Dear Marta,

A cell that you program in a continuous phase-change layer heats its neighbours through the layer, while the substrate drains that heat away. The five problems below give the temperature at a neighbour and apply it to your GeTe film on SiO$_2$ over Si.

Throughout, $\theta=\Delta T$ is the steady temperature rise above ambient. The sheet is laterally unbounded, has thickness $h$ and constant conductivity $k$, and loses heat $g\theta$ per unit area through its lower face. Its upper face is insulated. The hot disc has radius $a$ and is held at $\theta_a$; no other heat source is present. $I_n$ and $K_n$ are modified Bessel functions.

\section*{Problem 1. The heat balance}

Take the sheet as thermally thin, meaning that $\theta$ is uniform across its thickness. Find the equation for $\theta(r)$ outside the disc.

\paragraph{Solution.} The heat flowing outward through a circle of radius $r$ is
\begin{equation}
\Phi(r)=-2\pi r\,h\,k\,\frac{d\theta}{dr}.
\label{flow}
\end{equation}
A ring of width $dr$ loses $2\pi r\,g\theta\,dr$ downward. In the steady state this equals the drop in $\Phi$ across the ring, so $-d\Phi/dr=2\pi r\,g\theta$, and
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{d\theta}{dr}\right)=\frac{\theta}{\ell^2},
\qquad \ell=\sqrt{\frac{kh}{g}} .
\label{balance}
\end{equation}

\section*{Problem 2. The screened profile}

Solve this equation for $r\ge a$, and show that the rise falls faster than $e^{-(r-a)/\ell}$.

\paragraph{Solution.} With $x=r/\ell$ the equation becomes $\theta''+\theta'/x=\theta$, whose general solution is $A\,I_0(x)+B\,K_0(x)$. Since $I_0$ grows without bound and $\theta$ must vanish far away, $A=0$. The condition $\theta(a)=\theta_a$ fixes $B$:
\begin{equation}
\theta(r)=\theta_a\,\frac{K_0(r/\ell)}{K_0(a/\ell)},\qquad r\ge a .
\label{profile}
\end{equation}
For the bound, use
\begin{equation}
K_0(x)=\int_0^\infty e^{-x\cosh t}\,dt .
\label{integral}
\end{equation}
In $e^xK_0(x)$ the integrand is $e^{-x(\cosh t-1)}$, which decreases with $x$ for every $t>0$. Hence $e^xK_0(x)$ decreases, and for $r>a$
\begin{equation}
\frac{K_0(r/\ell)}{K_0(a/\ell)}<e^{-(r-a)/\ell}.
\label{bound}
\end{equation}
The same argument between $r$ and $r+\ell$ shows that each extra $\ell$ of spacing cuts the rise by more than a factor $e$.

\section*{Problem 3. The power, and the effect of a stronger drain}

Find the power $P$ that holds the disc at $\theta_a$. How do $P$ and the neighbour's rise change if $g$ grows at fixed $\theta_a$?

\paragraph{Solution.} The disc loses $\pi a^2g\theta_a$ downward and $\Phi(a)$ through its rim. Since $K_0'=-K_1$,
\begin{equation}
P=\pi a^2g\,\theta_a+2\pi kh\,\theta_a\,F(a/\ell),
\qquad F(x)=\frac{xK_1(x)}{K_0(x)} .
\label{power}
\end{equation}
The rim term must equal all the heat lost outside the disc. Indeed, $(xK_1)'=-xK_0$ gives
\begin{equation}
\int_a^\infty g\,\theta\,2\pi r\,dr
=2\pi g\ell^2\theta_a\,F(a/\ell)=2\pi kh\,\theta_a\,F(a/\ell).
\label{loss}
\end{equation}
The same derivatives yield
\begin{equation}
F'(x)=x\left[\frac{K_1(x)^2}{K_0(x)^2}-1\right]>0,
\label{Fprime}
\end{equation}
because $K_1(x)=\int_0^\infty e^{-x\cosh t}\cosh t\,dt>K_0(x)$. A larger $g$ means a larger $\kappa=1/\ell$, so both terms of $P$ grow. At a neighbour's distance $p>a$,
\begin{equation}
\frac{d}{d\kappa}\ln\frac{K_0(\kappa p)}{K_0(\kappa a)}
=\frac{F(\kappa a)-F(\kappa p)}{\kappa}<0 .
\label{lever}
\end{equation}
A stronger drain therefore lowers the crosstalk and raises the programming power.

\section*{Problem 4. What ``thermally thin'' requires}

Drop the assumption of uniform $\theta$ across the thickness. Hold the wall $r=a$ at $\theta_a$ over the full thickness, and find the thickness-averaged rise $\bar\theta(r)$.

\paragraph{Solution.} Let $z$ run from $0$ at the insulated face to $h$ at the lossy face. The product $K_0(\beta r/h)\cos(\beta z/h)$ satisfies Laplace's equation and the condition at $z=0$. At $z=h$ the condition $-k\,\partial\theta/\partial z=g\theta$ requires
\begin{equation}
\beta\tan\beta=b,\qquad b=\frac{gh}{k}=\frac{h^2}{\ell^2}.
\label{beta}
\end{equation}
The roots are $\beta_0<\pi/2$ and, for $n\ge1$, one $\beta_n$ between $n\pi$ and $n\pi+\pi/2$. By Sturm--Liouville theory the cosines are orthogonal and complete. Expanding the constant wall temperature in them and averaging over $z$ gives
\begin{equation}
\frac{\bar\theta(r)}{\theta_a}=\sum_{n\ge0}w_n\frac{K_0(\beta_nr/h)}{K_0(\beta_na/h)},
\qquad
w_n=\frac{4\sin^2\beta_n}{\beta_n(2\beta_n+\sin2\beta_n)} .
\label{modes}
\end{equation}
The weights are positive and sum to 1. By the bound of Problem 2, the terms with $n\ge1$ together contribute less than $(1-w_0)\,e^{-\pi(r-a)/h}$.

As $b\to0$ at fixed $r/\ell$ and $a/\ell$, we have $w_0\to1$ and $\beta_0\ell/h\to1$, so the profile \eqref{profile} is recovered. ``Thermally thin'' thus means $b\ll1$, or $h\ll\ell$. The first correction follows from $\beta_0^2=b-b^2/3+\dots$, which lengthens the decay:
\begin{equation}
\frac{h}{\beta_0}=\ell\left(1+\frac b6+\dots\right).
\label{correction}
\end{equation}

\section*{Problem 5. Your GeTe film}

Your film is 20 nm thick and lies on 10 nm of SiO$_2$ over Si. A disc of radius 30 nm is held 700 K above ambient. Find the rise at a neighbour centred 100 nm from the disc centre, the power, and the centre distance at which the rise has dropped to 50 K. Then check the assumption that the silicon surface stays at ambient.

\paragraph{Solution.} I assume $k=$ 5 W/(m\,K) for the film and $k_{\rm ox}=$ 1.4 W/(m\,K) for the oxide. I also assume that the interfaces resist heat like a further $t_i=$ 30 nm of oxide. The numbers below therefore belong to this model. With purely vertical conduction in an oxide of thickness $t$, the resistances add in series:
\begin{equation}
g=\frac{k_{\rm ox}}{t+t_i},\qquad
\ell=\sqrt{\frac{k\,h\,(t+t_i)}{k_{\rm ox}}} .
\label{stack}
\end{equation}
This gives $g=$ 35 W/(mm$^2$\,K) and $\ell=$ 53.5 nm.

\emph{Crosstalk.} Equation \eqref{profile} puts the neighbour's centre 113 K above ambient. Here $b=$ 0.140, and the leading term of \eqref{modes} gives 116 K instead. The remaining terms add less than a thousandth of a kelvin. The finite thickness thus raises the thin-sheet result by 3.1\%.

\emph{Power.} Equation \eqref{power} gives 0.493 mW, of which 86\% leaves through the rim of the disc.

\emph{Spacing.} Since $K_0$ decreases, $K_0(r/\ell)=(\theta/\theta_a)K_0(a/\ell)$ has one root for the permitted rise $\theta$. It lies at $r=$ 136 nm.

The temperature rise $\theta$ in the thin sheet is plotted against the distance $r$ from the disc centre, together with the exponential bound of Problem 2, for $a=$ 30 nm, $\theta_a=$ 700 K and $\ell=$ 53.5 nm. The thin-sheet curve falls below the exponential at once and meets the permitted rise at the required distance, whereas the exponential reaches it only at 171 nm.

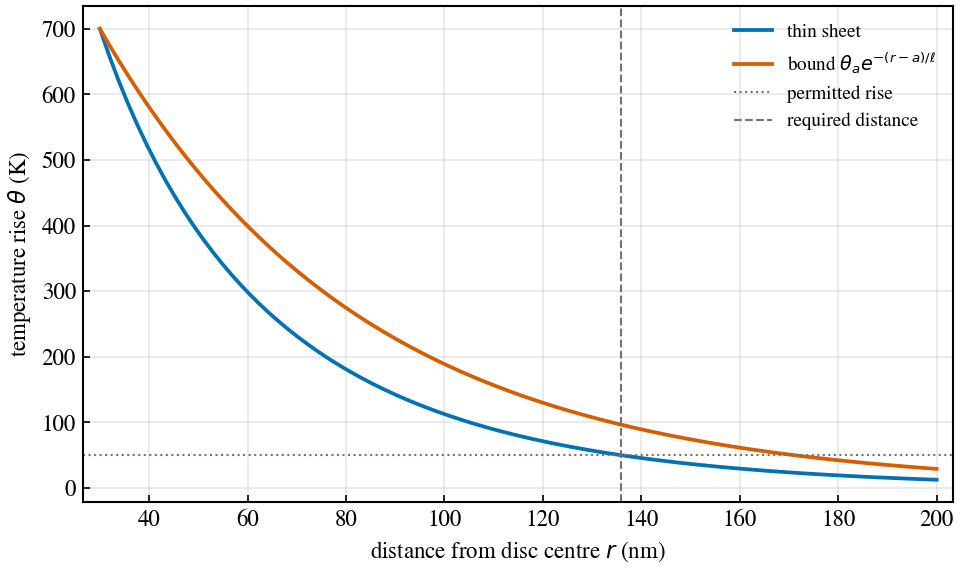

\emph{Silicon.} Treat the silicon as a half-space at ambient far away. A point source $Q$ on its surface warms that surface by $Q/(2\pi k_{\rm Si}s)$ at distance $s$. The flux $g\theta(r)$ then warms the point below the disc centre by
\begin{equation}
S=\frac{1}{k_{\rm Si}}\int_0^\infty g\,\theta\,dr
=\frac{g\,\theta_a}{k_{\rm Si}}\left[a+\frac{\ell}{K_0(a/\ell)}\int_{a/\ell}^{\infty}K_0(x)\,dx\right].
\label{silicon}
\end{equation}
With $k_{\rm Si}=$ 130 W/(m\,K) (compiled value, Ioffe Institute), $S=$ 12.8 K. This is the highest rise on the silicon surface, because the convolution of two radially non-increasing functions is itself radially non-increasing.

Let $\theta_{\rm Si}(r)\le S$ be this surface rise, and $u$ the extra rise it causes in the film. Then
\begin{equation}
\ell^2\nabla^2u=u-\theta_{\rm Si},\qquad u(a)=0,\qquad u(\infty)=0 .
\label{extra}
\end{equation}
At a positive maximum $\nabla^2u\le0$, so $u\le\theta_{\rm Si}\le S$. A negative minimum would need $\nabla^2u\ge0$, which contradicts $u-\theta_{\rm Si}<0$. To first order in the silicon's warming, the thin-sheet rise at your neighbour therefore lies between 113 K and 125 K.

\emph{A thinner oxide.} With 5 nm of oxide and the other inputs unchanged, the thin-sheet rise at the neighbour falls to 103 K, while the power grows to 0.521 mW. Both changes have the signs found in Problem 3.